# Acidity-controlled initial selectivity

## Statement

Two hydroxylated surfaces, labelled 1 and 2, receive the same exposure $\Phi$ (incident molecules per unit area) of an atomic layer deposition precursor at the same temperature $T$. The precursor binds by protonolysis: a surface hydroxyl gives its proton to a ligand, the protonated ligand leaves, and the metal stays bound to the surface oxygen. Surface $i$ carries $s_i$ reactive hydroxyls per unit area, with acidity constant $K_{a,i}$ and $\mathrm{p}K_i=-\log_{10}K_{a,i}$. Its uptake $N_i$ is the number of precursor molecules bound per unit area, and its coverage is $\theta_i=N_i/s_i$.

Let the protonolysis obey one Brønsted relation, with coefficient $\alpha>0$, on both surfaces. Surface 1 is the more acidic, so that $\Delta\mathrm{p}K=\mathrm{p}K_2-\mathrm{p}K_1>0$. The *acidity factor* $r$ and the *uptake ratio* $R$ are defined by

$$r=10^{\alpha\,\Delta\mathrm{p}K}>1,\qquad R(\Phi)=\frac{N_1}{N_2}.$$

Under premises P1–P5 below, four results hold.

**Low dose.** The initial uptake ratio is the ratio of site densities times the acidity factor:

$$R_0=\lim_{\Phi\to0}R=\frac{s_1}{s_2}\,10^{\alpha(\mathrm{p}K_2-\mathrm{p}K_1)}.\tag{1}$$

**Any dose.** With $\sigma_1$ the reaction cross section of a hydroxyl on surface 1 and $x=\sigma_1\Phi$ the reduced exposure,

$$R=\frac{s_1}{s_2}\,F(x),\qquad F(x)=\frac{1-e^{-x}}{1-e^{-x/r}},\tag{2}$$

and $F$ falls strictly from $r$ to 1 as $x$ grows.

**Saturation.** When both surfaces saturate, the acidity factor disappears:

$$R_\infty=\lim_{\Phi\to\infty}R=\frac{s_1}{s_2}.\tag{3}$$

**Exposure window.** Let $0<\varepsilon<\theta_*<1$. An exposure that gives both $\theta_1\ge\theta_*$ and $\theta_2\le\varepsilon$ exists if and only if

$$\Delta\mathrm{p}K\ \ge\ \frac{1}{\alpha}\log_{10}\frac{\ln(1-\theta_*)}{\ln(1-\varepsilon)}.\tag{4}$$

## Premises and conventions

**P1. Common supply.** The precursor is an ideal gas of molecular mass $m$ with a Maxwell velocity distribution at the surface temperature $T$. Its partial pressure $p(t)$ is the same above both surfaces and is not lowered by the reaction.

**P2. One molecule per site.** Both surfaces start free of precursor. Each bound molecule consumes one hydroxyl in an irreversible reaction. For a cyclopentadienyl zirconium precursor, with $\mathrm{Cp}=\mathrm{C_5H_5}$, a leaving ligand $\mathrm L$ and a surface cation $\mathrm M$, the reaction is taken to be

$$\mathrm{M{-}OH}+\mathrm{CpZrL_3}\ \longrightarrow\ \mathrm{M{-}O{-}ZrCpL_2}+\mathrm{HL}.$$

There is no other path of uptake. Hydroxyls are neither created nor lost in any other way during the exposure, and no precursor migrates between the surfaces.

**P3. Equivalent, independent sites.** All hydroxyls of one surface are alike, and a bound molecule neither blocks its neighbours nor changes their acidity. An unreacted hydroxyl on surface $i$ reacts with probability $\sigma_iJ$ per unit time, where $J$ is the incident flux. The rate constant $\sigma_i$ has the dimension of an area and is called the reaction cross section. The product $S_i=s_i\sigma_i$ is the probability that a molecule striking the fresh surface binds, so the parameters are restricted to $S_i\le1$.

**P4. Common acidity scale.** The constant $K_{a,i}$ belongs to the equilibrium $\mathrm{M{-}OH}\rightleftharpoons\mathrm{M{-}O^-}+\mathrm{H^+}$ at the process temperature $T$, with the same reference state of the proton for both surfaces. The standard free energy of deprotonation per site is then

$$\Delta G_i=-k_BT\ln K_{a,i}=k_BT\,(\ln10)\,\mathrm{p}K_i,$$

where $k_B$ is the Boltzmann constant. A change of the proton's reference state adds the same constant to both $\mathrm{p}K_i$ and leaves $\Delta\mathrm{p}K$ unchanged.

**P5. Brønsted relation.** The cross section has an activated form, and the free energy of activation is linear in the free energy of deprotonation:

$$\sigma_i=A\exp\!\left(-\frac{\Delta G_i^\ddagger}{k_BT}\right),\qquad \Delta G_i^\ddagger=G_0+\alpha\,\Delta G_i.$$

The prefactor $A$, the intercept $G_0$ and the coefficient $\alpha$ are the same for both surfaces.

## Proof

### Step 1. From acidity to the ratio of rate constants

Inserting P4 into P5 gives

$$\sigma_i=A\,e^{-G_0/k_BT}\,e^{-\alpha(\ln10)\,\mathrm{p}K_i}=\sigma_0\,10^{-\alpha\,\mathrm{p}K_i},\qquad \sigma_0=A\,e^{-G_0/k_BT}.\tag{5}$$

This is the Brønsted relation in its logarithmic form: $\log_{10}\sigma_i$ is a linear function of $\mathrm{p}K_i$ with slope $-\alpha$. The constant $\sigma_0$ is common to the two surfaces and cancels in the quotient,

$$\frac{\sigma_1}{\sigma_2}=10^{\alpha(\mathrm{p}K_2-\mathrm{p}K_1)}=\exp\!\left(\frac{\alpha(\Delta G_2-\Delta G_1)}{k_BT}\right)=r.\tag{6}$$

A hydroxyl of lower $\mathrm{p}K$ therefore reacts faster, and the two activation free energies differ by $k_BT\ln r$. If $\alpha$ and $\Delta G_2-\Delta G_1$ are independent of temperature, (6) makes $\ln r$ proportional to $1/T$, so that heating moves $r$ toward 1.

### Step 2. Flux and exposure

By P1 the number density of the gas is $p/k_BT$. The flux onto a plane is this density times the integral of the normal velocity $v$ over the molecules that move toward the plane:

$$J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.\tag{7}$$

The exposure is $\Phi(t)=\int_0^tJ\,dt'$. No property of a surface enters (7), so both surfaces receive the same $\Phi$. At constant pressure $\Phi=Jt$.

### Step 3. Uptake of one surface

By P2 the density of unreacted hydroxyls is $s_i-N_i$. By P3 each of them reacts at the rate $\sigma_iJ$, so

$$\frac{dN_i}{dt}=\sigma_iJ\,(s_i-N_i),\qquad N_i(0)=0.$$

Since $d\Phi/dt=J$, the product $(s_i-N_i)\,e^{\sigma_i\Phi}$ has the time derivative

$$\left[-\frac{dN_i}{dt}+\sigma_iJ\,(s_i-N_i)\right]e^{\sigma_i\Phi}=0.$$

It keeps its initial value $s_i$, which gives

$$N_i=s_i\left(1-e^{-\sigma_i\Phi}\right).\tag{8}$$

The uptake is self-limiting, because it approaches $s_i$ from below. It depends on the pressure history through $\Phi$ alone, so dividing a given exposure into several pulses changes neither uptake.

By (6), $\sigma_1\Phi=x$ implies $\sigma_2\Phi=x/r$. Dividing (8) for surface 1 by (8) for surface 2 proves (2).

### Step 4. The low-dose limit and its range

For $y>0$ define

$$g(y)=\frac{1-e^{-y}}{y}=\int_0^1e^{-yu}\,du.$$

The integral shows that $g$ decreases strictly and that $g\to1$ as $y\to0$. In terms of $g$,

$$F(x)=r\,\frac{g(x)}{g(x/r)}.\tag{9}$$

Both values of $g$ tend to 1 as $x\to0$. Hence $F\to r$, which proves (1). Equivalently, the initial slopes of (8) are $s_i\sigma_i$, and $R_0=S_1/S_2$ is the ratio of the initial sticking probabilities.

To find the range of (1), take a factor $e^{-y/2}$ out of $g$:

$$g(y)=e^{-y/2}\,\chi(y/2),\qquad \chi(z)=\frac{\sinh z}{z}=1+\frac{z^2}{6}+\cdots.$$

Equation (9) becomes

$$F(x)=r\,e^{-(1-1/r)x/2}\,\frac{\chi(x/2)}{\chi(x/2r)}=r\left[1-\left(1-\frac1r\right)\frac x2+O(x^2)\right].$$

The power series of $\chi$ has positive coefficients, so $\chi$ increases for $z>0$, and the quotient of the two values of $\chi$ exceeds 1. Also $g(x)<g(x/r)$, because $x>x/r$. These two inequalities give, for every $x>0$,

$$r\,e^{-(1-1/r)x/2}<F(x)<r.\tag{10}$$

With $e^{-y}\ge1-y$ it follows that $1-x/2<R/R_0<1$. For a chosen tolerance $\delta$, the uptake ratio therefore lies within the fraction $\delta$ of $R_0$ whenever

$$\sigma_1\Phi\le2\delta.\tag{11}$$

This condition for a low dose is set by the cross section of the more acidic surface.

### Step 5. Monotonic loss of selectivity

The logarithmic derivative of (2) is

$$x\,\frac{d\ln F}{dx}=\frac{x}{e^x-1}-\frac{x/r}{e^{x/r}-1}=q(x)-q(x/r),\qquad q(y)=\frac{y}{e^y-1}.$$

The reciprocal $1/q(y)=1+y/2+y^2/6+\cdots$ has positive coefficients and increases with $y$, so $q$ decreases. Because $x>x/r$, the difference $q(x)-q(x/r)$ is negative. Thus $F$ decreases strictly, and $R_0$ is the least upper bound of the uptake ratio over all exposures.

### Step 6. Saturation

As $x\to\infty$ at fixed $r$, both exponentials in (2) vanish and $F\to1$. This proves (3). The acidity enters (8) through the exponent, which fixes how fast the sites fill, and it is absent from the prefactor, which fixes how many sites there are.

The numerator of $F$ is larger than its denominator and smaller than 1. Therefore

$$0<F(x)-1<\frac{1}{1-e^{-x/r}}-1=\frac{1}{e^{x/r}-1},$$

and $R$ exceeds $R_\infty$ by less than the fraction $\delta$ whenever

$$\sigma_2\Phi\ge\ln\!\left(1+\frac1\delta\right).\tag{12}$$

This condition for saturation is set by the cross section of the less acidic surface.

Saturation of surface 1 alone does not remove the selectivity. Write $F=(r/x)(1-e^{-x})/g(x/r)$ and use $e^{-y/2}<g(y)<1$ from Step 4:

$$\frac rx\left(1-e^{-x}\right)<F(x)<\frac rx\,e^{x/2r}.\tag{13}$$

In the range $1\ll x\ll r$, which exists when $r$ is large, both bounds approach $r/x$, and $R\approx s_1/(s_2\sigma_2\Phi)$. Here surface 1 is full, surface 2 still fills in proportion to the exposure, and the ratio falls as $1/\Phi$.

If $s_1<s_2<rs_1$, then $R_0>1$ and $R_\infty<1$. Since $R$ is continuous and strictly decreasing, it passes through 1 at a single exposure. Beyond that exposure the less acidic surface holds more precursor per unit area than the more acidic one.

### Step 7. The exposure window

Equation (8) can be written $\ln(1-\theta_i)=-\sigma_i\Phi$. Eliminating $\Phi$ between the two surfaces gives

$$\frac{\ln(1-\theta_1)}{\ln(1-\theta_2)}=r,\qquad \theta_2=1-(1-\theta_1)^{1/r}.\tag{14}$$

At a prescribed $\theta_1$, the coverage of surface 2 is thus fixed by $r$, whatever pressure and pulse length are used to reach it.

Both coverages increase with $\Phi$. The requirement $\theta_1\ge\theta_*$ is therefore a lower limit on the exposure, and $\theta_2\le\varepsilon$ is an upper limit:

$$\Phi\ge\Phi_{\rm lo}=-\frac{\ln(1-\theta_*)}{\sigma_1},\qquad \Phi\le\Phi_{\rm hi}=-\frac{\ln(1-\varepsilon)}{\sigma_2}.\tag{15}$$

The two limits are compatible if and only if the window ratio

$$W=\frac{\Phi_{\rm hi}}{\Phi_{\rm lo}}=r\,\frac{\ln(1-\varepsilon)}{\ln(1-\theta_*)}\tag{16}$$

is at least 1. Both logarithms are negative, so this condition reads $r\ge\ln(1-\theta_*)/\ln(1-\varepsilon)$. Taking the decimal logarithm and dividing by $\alpha>0$ proves (4).

## Consequences for cycles, crowding and mixed sites

### Repeated cycles

Add the premise that the purges, the co-reactant and the growing deposit leave the unreacted original hydroxyls of surface 2 unchanged and accessible. The exposures of successive cycles then add in (8). After $\nu$ cycles of exposure $\Phi_c$ each, the fraction of the original sites that has reacted is $1-e^{-\nu\sigma_2\Phi_c}$.

The smallest exposure per cycle that brings surface 1 to $\theta_*$ in the first cycle is $\Phi_c=\Phi_{\rm lo}$. With this choice the reacted fraction on surface 2 stays at or below $\varepsilon$ as long as $\nu\Phi_{\rm lo}\le\Phi_{\rm hi}$, that is,

$$\nu\le W.\tag{17}$$

The window ratio is thus also the limit on the number of cycles for which the reacted fraction of the original hydroxyls on surface 2 does not exceed $\varepsilon$. By (16), each additional unit of $\Delta\mathrm{p}K$ multiplies it by $10^\alpha$.

### Saturation by crowding

Relax P3 so that bound molecules block neighbouring hydroxyls, and let surface $i$ hold at most $n_i\le s_i$ molecules per unit area, with $n_i$ independent of acidity. Take the rate law

$$\frac{dN_i}{d\Phi}=s_i\sigma_i\,b_i(N_i/n_i),$$

where the blocking function $b_i(u)$ is continuous, is positive for $0\le u<1$, and has $b_i(0)=1$ and $b_i(1)=0$.

The initial slope is still $s_i\sigma_i$, so (1) is unchanged. The uptake increases and is bounded by $n_i$, so it has a limit. That limit cannot lie below $n_i$, since the slope would then stay above a positive constant and the uptake would grow without bound. Hence

$$R_\infty=\frac{n_1}{n_2}.\tag{18}$$

The acidity factor again disappears. If the size of the bound molecule sets the same capacity on both surfaces, the site densities disappear as well and $R_\infty=1$. For the choice $b_i(u)=1-u$, the method of Step 3 gives $N_i=n_i(1-e^{-s_i\sigma_i\Phi/n_i})$, which displays both limits.

### Several kinds of hydroxyl

Relax P3 instead so that surface $i$ carries independent classes $j$ of hydroxyls, with fractions $w_{ij}$ that sum to 1 and acidities $\mathrm{p}K_{ij}$, all obeying (5) with the same $\sigma_0$ and $\alpha$. Each class fills according to (8), so

$$N_i=s_i\sum_jw_{ij}\left(1-e^{-\sigma_{ij}\Phi}\right).$$

The saturated uptake is still $s_i$, and (3) is unchanged. The initial slope is $s_i\sigma_0\sum_jw_{ij}10^{-\alpha\,\mathrm{p}K_{ij}}$, so (1) holds with each $\mathrm{p}K_i$ replaced by

$$\mathrm{p}K_i^{\rm eff}=-\frac1\alpha\log_{10}\sum_jw_{ij}\,10^{-\alpha\,\mathrm{p}K_{ij}}.\tag{19}$$

In particular, let surface 1 be uniform, and let a fraction $w$ of the sites on surface 2, with $0<w<1$, have the acidity $\mathrm{p}K_1$ while the rest have $\mathrm{p}K_2$. The initial slope on surface 2 is $s_2\sigma_2(1-w+wr)$, and

$$R_0=\frac{s_1}{s_2}\,\frac{r}{1-w+wr}<\frac{s_1}{s_2\,w}.\tag{20}$$

The inequality follows from $1-w+wr>wr$. A minority of acidic sites thus caps the initial selectivity, however weakly acidic the remaining sites are.

## Numerical illustration: a cyclopentadienyl zirconium precursor on SiO₂ and MgO

The precursor is $\mathrm{CpZr[N(CH_3)_2]_3}$, of molecular mass 288.55 amu, supplied at a constant partial pressure of 1 Pa and a temperature of 550 K. Surface 1 is a model of hydroxylated SiO₂ and surface 2 a model of hydroxylated MgO, both assumed to obey P1–P5. The Brønsted coefficient is assumed to be 0.5, and the initial sticking probability on surface 1 is assumed to be 0.001. The site densities and acidities in the following table are also assumed, including the order of the two acidities. The results are those of the model and are not properties of the two oxides.

| Assumed parameter | Surface 1 (SiO₂ model) | Surface 2 (MgO model) |
|---|---|---|
| Site density $s_i$ (nm⁻²) | 1 | 2 |
| $\mathrm{p}K_i$ at the process temperature | 7 | 12 |

**The two limits.** Equation (6) gives an acidity factor of 316, which corresponds to a difference in activation free energy of 0.273 eV. By (1) the low-dose uptake ratio is 158. By (3) the saturated ratio is 0.500.

**Time scales.** The flux (7) is 6610 nm⁻² s⁻¹. The cross sections are $\sigma_1=S_1/s_1$ = 0.00100 nm² and $\sigma_2=\sigma_1/r$ = 3.16 × 10⁻⁶ nm². The initial sticking probability on surface 2 is 6.32 × 10⁻⁶, so the restriction in P3 is met. The filling times $1/(\sigma_iJ)$ are 0.151 s on surface 1 and 47.8 s on surface 2. Equations (8) and (2) give the following coverages and uptake ratios.

| Pulse length (s) | $\theta_1$ | $\theta_2$ | $R$ |
|---|---|---|---|
| 0.001 | 0.00659 | 2.09 × 10⁻⁵ | 158 |
| 0.1 | 0.484 | 0.00209 | 116 |
| 1 | 0.999 | 0.0207 | 24.1 |
| 10 | 1 | 0.189 | 2.65 |
| 100 | 1 | 0.876 | 0.570 |
| 500 | 1 | 1.00 | 0.500 |

For a tolerance $\delta$ = 0.01, condition (11) guarantees the low-dose value for pulses up to 3.02 ms, and condition (12) guarantees the saturated value for pulses of 221 s or more. The model has $s_1<s_2<rs_1$, so the preference reverses. Solving (2) for $R=1$ places the reversal at a pulse length of 33.1 s.

**Window.** Require a coverage of at least $\theta_*$ = 0.99 on surface 1 and at most $\varepsilon$ = 0.05 on surface 2. By (4), $\Delta\mathrm{p}K$ must be at least 3.91, which the assumed difference of 5.0 exceeds. By (15), the admissible pulses run from 0.696 s to 2.45 s. At the short end, (14) gives $\theta_2$ = 0.0145, and the uptake ratio is 34.2, a fraction 0.22 of its low-dose value. The window ratio (16) is 3.52, so under the added premise of (17) the reacted fraction of the original hydroxyls on surface 2 stays below $\varepsilon$ for 3 cycles at this pulse length.

**Acidic minority sites.** Assume now that a fraction $w$ = 0.01 of the hydroxyls on the MgO model are as acidic as those on the SiO₂ model. By (19), the effective $\mathrm{p}K$ of surface 2 drops to 10.76. By (20), the low-dose uptake ratio drops from 158 to 38.1, and no increase in the $\mathrm{p}K$ of the remaining sites can raise it above 50. The saturated ratio remains 0.500.

The uptake ratio $R$ is plotted against the pulse length at $r$ = 316 and $s_1/s_2$ = 0.500, for a uniform surface 2 and for one with the fraction $w$ = 0.01 of acidic sites. For the uniform surface it stays near $R_0$ until surface 1 begins to fill, falls roughly as $1/\Phi$ between the two filling times, and levels off at $R_\infty$ as surface 2 saturates. The acidic minority lowers the low-dose plateau from 158 to 38.1, but the two curves merge at long pulses.

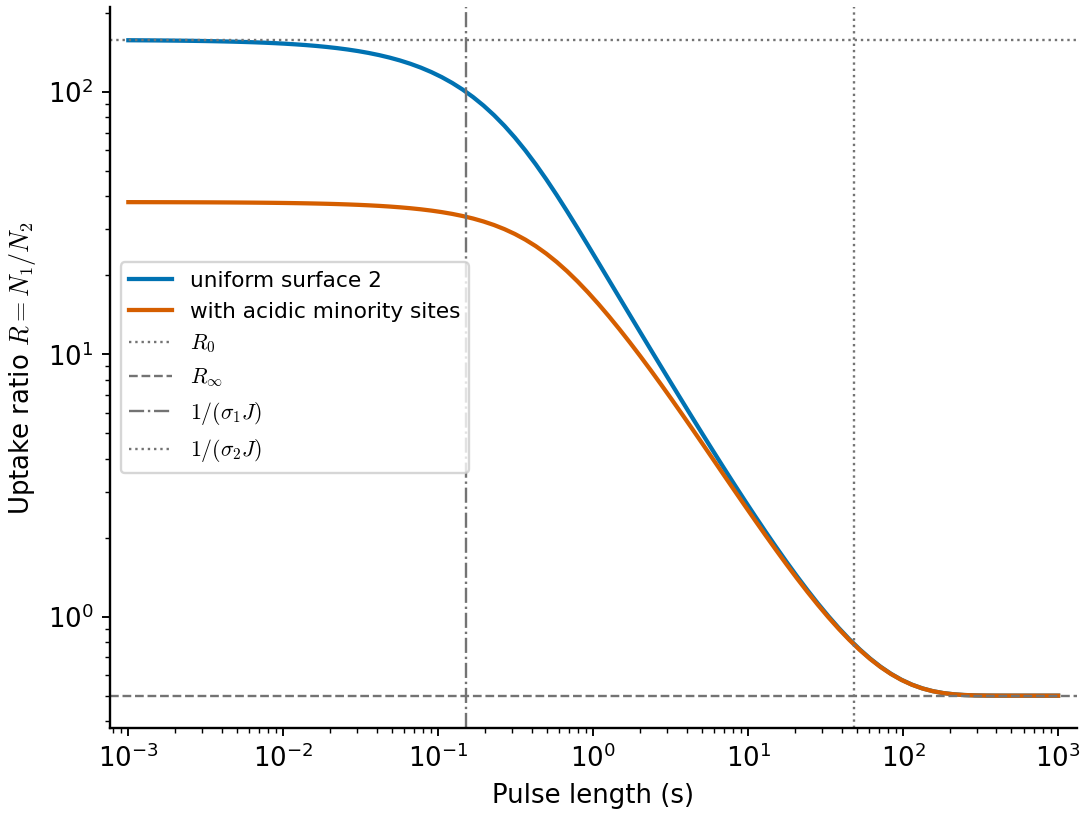

